Dear colleague,

Here is a problem on the charge-density wave (CDW) of a honeycomb Holstein model, solved from the Hamiltonian to the weight that determinant quantum Monte Carlo (DQMC) samples.

THE PROBLEM

Take a honeycomb lattice of 3 × 3 unit cells with periodic boundaries, so that there are C = 9 cells and N = 18 sites. Put sᵢ = +1 on sublattice A and sᵢ = −1 on sublattice B. Every site carries one electron orbital and one oscillator of mass M, angular frequency ω, displacement xᵢ and momentum pᵢ. With the chemical potential μ included, the Hamiltonian is

H = −t Σ (c†ᵢσ cⱼσ + c†ⱼσ cᵢσ) − μ Σᵢ nᵢ + Σᵢ [pᵢ²/(2M) + Mω²xᵢ²/2 + g xᵢ nᵢ].   (1)

The first sum runs over nearest-neighbour bonds, each counted once, and over both spins σ. The occupation is nᵢ = nᵢ↑ + nᵢ↓, and t, g and μ are real. Note that the oscillator couples to nᵢ, not to nᵢ − 1.

The assumed parameters of the model are t = 0.10 eV, ħω = 50 meV, M = 20 amu and g = 1.5 eV/Å, and all results below belong to this model. The temperature is T = 300 K. I write β = 1/(k_B T) and measure imaginary time τ in seconds, from 0 to βħ. For DQMC this interval is cut into L = 32 slices.

(a) Integrate out the oscillators. Find the interaction between the electrons at zero frequency and at the first nonzero Matsubara frequency, its range in imaginary time, and its limit for fast oscillators.

(b) Find the chemical potential and the mean displacement at half filling.

(c) Derive the DQMC weight and show that it is non-negative at every filling.

(d) Add a static displacement of opposite sign on the two sublattices to the mean displacement of (b). At half filling, find the amplitude of largest weight, its charge modulation, and its weight relative to the uniform configuration. Compare the same two configurations after μ is raised by 0.10 eV.

THE SOLUTION

(a) The retarded attraction

The data give you β = 38.7 eV⁻¹, ω = 7.60 × 10¹³ s⁻¹ and a spring constant Mω² = 12.0 eV/Å².

Write the partition function Z = Tr exp(−βH) as an imaginary-time path integral, with the electrons in the occupation-number basis. The hopping amplitudes do not contain the displacements, so for a given history nᵢ(τ) each oscillator can be treated separately. Dropping the site index, its paths have period βħ and weight exp(−S), with the dimensionless action

S = (1/ħ) ∫ dτ [(M/2)(dx/dτ)² + (M/2)ω²x² + g x n].

All τ integrals cover one period. Expand x(τ) = Σₘ xₘ exp(−iνₘτ), and n(τ) likewise, in the bosonic Matsubara frequencies νₘ = 2πm/(βħ), where m runs over all integers. Both functions are real, so x₋ₘ and n₋ₘ are the complex conjugates of xₘ and nₘ, and

S = β Σₘ [(M/2)(νₘ² + ω²)|xₘ|² + g xₘ n₋ₘ].

Complete the square with yₘ = xₘ + g nₘ/[M(νₘ² + ω²)]:

S = β Σₘ [(M/2)(νₘ² + ω²)|yₘ|² + (1/2)V(iνₘ)|nₘ|²],

V(iν) = −(g²/M)/(ν² + ω²).   (2)

The Gaussian integral over the yₘ gives the partition function of a free oscillator, which does not depend on the electrons. The second term remains as their interaction. It acts within one site and is attractive at every Matsubara frequency. Call its static value U:

U = V(0) = −g²/(Mω²) = −(1.5 eV/Å)²/(12.0 eV/Å²) = −0.188 eV.   (3)

The first nonzero frequency has ħν₁ = 2π/β = 162 meV. There V(iν₁) = Uω²/(ν₁² + ω²) = −16.3 meV, a fraction 0.0866 of the static value.

Transformed back to imaginary time, the interaction term is

S_int = [U/(2ħ)] ∫ dτ ∫ dτ′ n(τ) f(τ − τ′) n(τ′),

f(τ) = (ω/2) cosh[ω(βħ/2 − |τ|)]/sinh(βħω/2) for |τ| ≤ βħ.   (4)

You can verify this by integrating f(τ) exp(iνₘτ) over a period, which gives ω²/(νₘ² + ω²). In particular f has unit area. It is a sum of exponentials that fall away from τ = 0 and its periodic images with the time constant 1/ω = 13.2 fs. This is longer than the hopping time ħ/t = 6.58 fs, so the attraction in our model is retarded on the time scale of the electrons.

Now let ω → ∞ while holding g²/(Mω²), t and β fixed. The kernel f keeps its unit area and shrinks to a periodic delta function, so S_int becomes the action of an instantaneous energy (U/2)n². Each spin occupation is 0 or 1, hence n² = n + 2n↑n↓ and

(U/2)n² = U n↑n↓ + (U/2)n.

The limit is therefore the attractive Hubbard model with the U of (3) and the chemical potential μ_H = μ − U/2.

(b) Half filling

Return to finite ω and write xᵢ = x₀ + uᵢ with x₀ = −g/(Mω²). Since g x₀ = U, the site terms of (1) become

Mω²xᵢ²/2 + g xᵢnᵢ − μnᵢ = Mω²uᵢ²/2 + g uᵢ(nᵢ − 1) − (μ − U)nᵢ − U/2.

Apply the particle-hole transformation cᵢσ → sᵢ c†ᵢσ together with uᵢ → −uᵢ and pᵢ → −pᵢ. Every bond joins A to B, so sᵢsⱼ = −1, and this sign cancels the one from reordering the fermion operators. The hopping term is thus unchanged. Because nᵢ − 1 and uᵢ both change sign, the coupling is unchanged too.

At μ = U the transformation is then a symmetry of H, which forces ⟨nᵢ − 1⟩ = 0 and ⟨uᵢ⟩ = 0. The derivative of the mean electron number with respect to μ is β times its variance, which is positive, so no other μ gives this density. Half filling lies at

μ = −g²/(Mω²) = −0.188 eV, with ⟨xᵢ⟩ = x₀ = −0.125 Å.   (5)

The formula holds for any t, ω and temperature. In the Hubbard limit it gives μ_H = U/2 = −0.0941 eV. From here on I write δμ = μ − U for the distance from half filling.

(c) The weight

For DQMC we keep the oscillators and trace out the electrons. Put ε = β/L = 1.21 eV⁻¹, which corresponds to a time step Δτ = ħε = 0.796 fs. Split each factor exp(−εH) into three exponentials: one for the oscillator kinetic energy, one for the hopping and chemical potential, and one for the terms containing x. By the Trotter product formula the resulting trace tends to Z as L → ∞.

Insert position eigenstates xᵢₗ on each slice l = 1, …, L, with slice L + 1 identified with slice 1. The kinetic factor between neighbouring slices is a positive constant times exp[−M(xᵢ,ₗ₊₁ − xᵢₗ)²/(2ħ²ε)]. Together with the spring energy it gives exp(−S_ph), where

S_ph = ε Σᵢ Σₗ [(M/2)((xᵢ,ₗ₊₁ − xᵢₗ)/Δτ)² + (M/2)ω²xᵢₗ²].   (6)

For a fixed field xᵢₗ the electrons do not interact. Let K be the N × N hopping matrix, with entries −t between neighbours and zero elsewhere, and let Xₗ be the diagonal matrix with entries g xᵢₗ. One slice propagates a single electron by

Bₗ = exp[−ε(K − μ)] exp(−εXₗ),

and all slices together by the ordered product P of the Bₗ, with later slices to the left.

In a Slater determinant of r electrons of one spin, P acts on each orbital. The diagonal matrix element for a set of r occupied sites is therefore the corresponding r × r principal minor of P. The trace over all occupations is the sum of all principal minors, with 1 for the empty set, and this sum is the expansion of det(1 + P).

Nothing in (1) flips a spin or distinguishes the two spins, so the electronic trace is the product of two equal factors. With the fermion matrix Q = 1 + P, the sliced partition function is a positive constant times the integral over all xᵢₗ of

W = exp(−S_ph) (det Q)².   (7)

The action S_ph is real. The matrices K and Xₗ are real and so is μ, hence det Q is real and W ≥ 0, whatever the sign of det Q itself. The argument used neither the particle-hole symmetry nor a particular μ or L. The normalised W is therefore a probability density at every filling.

(d) The weight of a CDW configuration

Choose xᵢₗ = x₀ + sᵢΔ/g on all slices, where the amplitude Δ is an energy. The kinetic part of (6) vanishes, and the term linear in Δ cancels between the sublattices. This leaves

S_ph(Δ) − S_ph(0) = βNΔ²/(2|U|).   (8)

The electrons see the site energies g xᵢ − μ = sᵢΔ − δμ. In the Bloch basis, K splits into 2 × 2 blocks that connect A with B and have the eigenvalues ±eₖ, where

eₖ = t |1 + exp(iθ₁) + exp(iθ₂)|.

On our lattice each Bloch phase θ₁, θ₂ takes the values 0, 2π/3 and 4π/3. Of the nine wave vectors k, one has eₖ = 3t, six have eₖ = √3 t, and two, the Dirac points, have eₖ = 0.

Apart from a factor exp(εδμ), each block of Bₗ is the product of the exponentials of two traceless matrices, one off-diagonal and one diagonal. Its determinant is 1 and its trace is 2 cosh(εeₖ) cosh(εΔ). Its eigenvalues are thus exp(±εEₖ), with Eₖ ≥ 0 given by

cosh(εEₖ) = cosh(εeₖ) cosh(εΔ).   (9)

All L slices are equal, so the eigenvalues of P are exp[β(δμ ± Eₖ)]. Multiplying the factors of det(1 + P) in pairs, you obtain

det Q = Πₖ 2 exp(βδμ) [cosh(βδμ) + cosh(βEₖ)].   (10)

At Δ = 0 we have Eₖ = eₖ. Equations (7), (8) and (10) then give the ratio R = W(Δ)/W(0):

ln R = −βNΔ²/(2|U|) + Σₖ Gₖ,

Gₖ = 2 ln[(cosh(βδμ) + cosh(βEₖ))/(cosh(βδμ) + cosh(βeₖ))].   (11)

Set δμ = 0 to find the maximum at half filling. Equation (9) gives dEₖ/dΔ = tanh(εΔ)/tanh(εEₖ), and with N = 2C,

d(ln R)/dΔ = βN [ρ(Δ) − Δ/|U|],

ρ(Δ) = (1/C) Σₖ tanh(βEₖ/2) tanh(εΔ)/tanh(εEₖ).   (12)

The function ρ is the charge modulation. To see this, differentiate the electronic trace: the derivative of ln (det Q)² with respect to Δ is −βC(n_A − n_B), where n_A and n_B are the site occupations in the fixed field. By (12) the same derivative equals βNρ. The derivative with respect to δμ is βN times the mean occupation, so that (10) gives

(n_A + n_B)/2 = 1 + (1/C) Σₖ sinh(βδμ)/[cosh(βδμ) + cosh(βEₖ)].   (13)

At δμ = 0 it follows that n_A = 1 − ρ and n_B = 1 + ρ.

For Δ > 0 the quotient ρ/Δ decreases steadily to zero. Indeed, tanh(εΔ)/Δ decreases, each Eₖ increases, and tanh(βE/2)/tanh(εE) decreases with E. The last statement holds because the logarithmic derivative, β/sinh(βE) − 2ε/sinh(2εE), is negative for L > 2. The quotient starts from

χ = (1/C) Σₖ ε tanh(βeₖ/2)/tanh(εeₖ) = 8.58 eV⁻¹,

where each Dirac point contributes its limit β/2 to the sum. Within this family of configurations, the weight therefore has a single maximum at positive Δ if |U| > 1/χ, and is largest at Δ = 0 otherwise.

Here |U| = 0.188 eV exceeds 1/χ = 0.117 eV. Solving Δ = |U|ρ(Δ) numerically gives

Δ = 0.123 eV, Δ/g = 0.0817 Å, ρ = 0.652.

The occupations are n_A = 0.348 and n_B = 1.65. Since (11) is even in Δ, the pattern with A and B exchanged has the same weight.

At this amplitude the elastic cost (8) is 27.81. The electronic terms, per wave vector, are as follows.

For eₖ = 3t (one k): Eₖ = 0.325 eV, with Gₖ = 1.940 at half filling and 1.940 at the raised μ.

For eₖ = √3 t (six k): Eₖ = 0.213 eV, with Gₖ = 3.052 at half filling and 2.967 at the raised μ.

For eₖ = 0 (two k): Eₖ = 0.123 eV, with Gₖ = 6.745 at half filling and 2.362 at the raised μ.

At half filling these add up to 33.74, so ln R = 5.94. The CDW configuration has 378 times the weight of the uniform one.

At δμ = 0.10 eV, that is μ = −0.0881 eV, equation (13) gives 1.07 electrons per site in the CDW configuration. The electronic terms now add up to 24.47, less than the elastic cost, so ln R = -3.34 and R = 0.0353. Raising μ has reversed the order of the two weights, and by (7) and (10) both remain positive.

The amplitude Δ is varied in the figure, which shows ln R from (11) for both chemical potentials at T = 300 K and L = 32. At half filling the curve rises to its maximum of 5.94 at Δ = 0.123 eV, beyond which the elastic cost grows faster than the electronic terms. At δμ = 0.10 eV it falls from the start, so the uniform configuration outweighs every CDW amplitude shown.

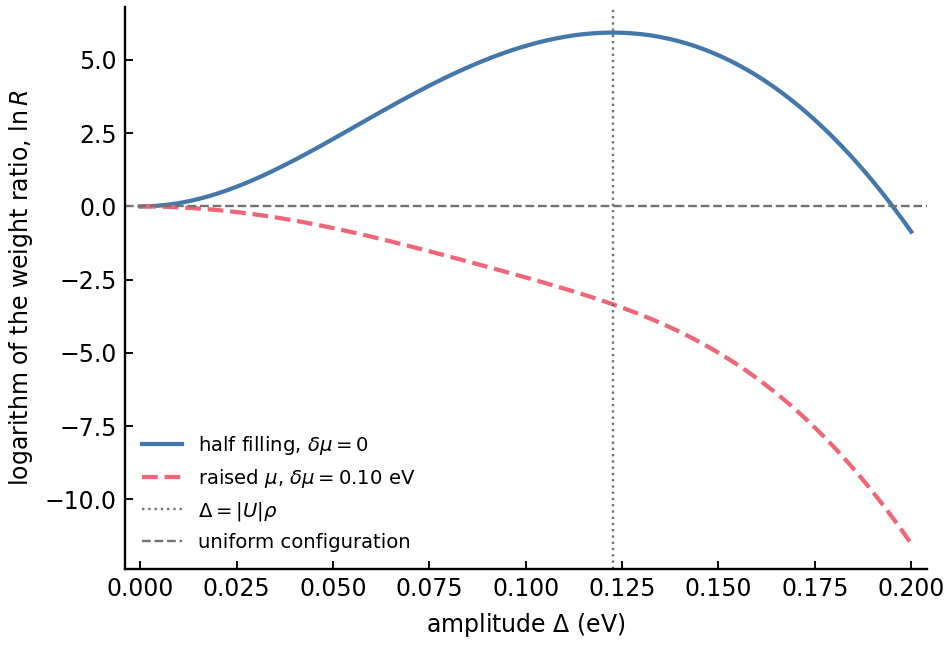

